# Estimating a weak dipole amplitude from a line-strength share

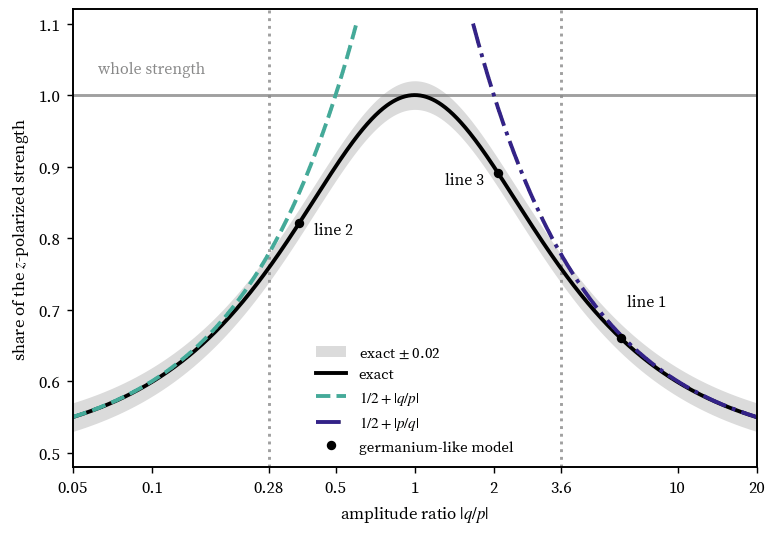

How much of an absorption line's strength belongs to the smaller of its two dipole amplitudes? The figure doesn't plot that quantity, but one height and a subtraction give it to within a few tenths of a percent.

The lines come from a model of a hole bound to an acceptor in a germanium-like crystal: four valence bands, a screened Coulomb potential and a tetrahedral site. Each line joins two fourfold levels. Symmetry allows two independent real amplitudes between them, $p$ and $q$. A weak stress along a cubic axis $z$ splits each level into two pairs of states, labelled $|m|=3/2$ and $|m|=1/2$. Light polarized along $z$ then drives two transitions, with strengths proportional to $(p+q)^2$ and $(p-q)^2$. The vertical axis shows the stronger one's share of their sum, with the populations of the starting states divided out.

## The estimate

Line 1 lies on the right-hand slope, where $p$ is the smaller amplitude. Its height is $0.66\pm0.005$, the uncertainty being that of reading the axis. There the black curve nearly coincides with the dash-dotted one, $1/2+|p/q|$, so

$$
|p/q|\approx 0.66-0.50=0.16\pm0.005 .
$$

Summed over both $z$ transitions, the strength is proportional to $p^2+q^2$. The part belonging to $p$ is therefore

$$
w=\frac{(p/q)^2}{1+(p/q)^2}\approx\frac{0.0256}{1.0256}=0.025\pm0.002 .
$$

An amplitude holding about 2.5% of the strength thus divides the line 66 to 34, almost two to one. The leverage comes from interference. The cross term $2pq$ has opposite signs in the two transitions, so it cancels in their sum but appears in full in their difference. The imbalance grows with the small amplitude itself, while its weight grows only with the square.

The reading error is not the error of the calculation. Line 1 is sensitive to how many angular functions describe the hole. A larger set moves its share to 0.62 and $w$ to about 1.5%, so the plotted point is a rough value for this model.

## Where the subtraction is good enough

The exact share is

$$
\frac12+\frac{r}{1+r^2},
$$

where $r$ is the smaller amplitude divided by the larger, in absolute value. The simple formula keeps only $1/2+r$ and is too high by $r^3/(1+r^2)$.

The grey band marks a tolerance of 0.02 in the share. Follow either coloured curve inward from its outer end: it leaves the band through the upper edge at a dotted line. For this tolerance, the simple formulas hold for

$$
|q/p|\lesssim0.28\quad\text{or}\quad|q/p|\gtrsim3.6 .
$$

In an experiment the ratio is the unknown, so a limit on the share is more useful. The black curve crosses both dotted lines at about 0.76. Below that height, subtracting one half gives $r$ to within 0.02; above it, use the exact expression.

A stricter tolerance costs less range than one might fear, because the error grows roughly as the cube of $r$. Demanding 0.005, the precision of the reading above, moves the limits only to about 0.17 and 5.8. Line 1 still qualifies.

The estimate also carries its own error bar. Subtracting one half returns $r/(1+r^2)$ instead of $r$, which is too small by the fraction

$$
\frac{r^2}{1+r^2}=w .
$$

The relative error in the amplitude ratio is exactly the weight of the smaller amplitude. For line 1 that is about 2.5% of 0.16, or 0.004, slightly less than the reading error. At the dotted lines it has reached 7%.

Line 2 shows the subtraction failing. Read its height, subtract one half, and compare the result with the point's position on the horizontal axis. The subtraction falls short by about 0.04, some eight times the reading error in the height. The smaller amplitude now carries about 12% of the strength, and the missing denominator matters.

## Which amplitude is the small one?

The black curve has the same height at $|q/p|$ and at its reciprocal. A measured share of 0.66 would therefore fit a point on the left-hand slope equally well, with $p$ and $q$ exchanged. The size of the smaller amplitude is known, but not its identity.

Light polarized along $x$, perpendicular to the stress and along another cubic axis, can decide. It also drives transitions that leave $|m|$ unchanged, and these take a fraction

$$
\frac34\,\frac{q^2}{p^2+q^2}
$$

of the total $x$-polarized strength. With $w=0.025$, that fraction is about 73% if $p$ is small and about 2% if $q$ is small. Even a crude measurement in the second polarization would settle which slope the line belongs to.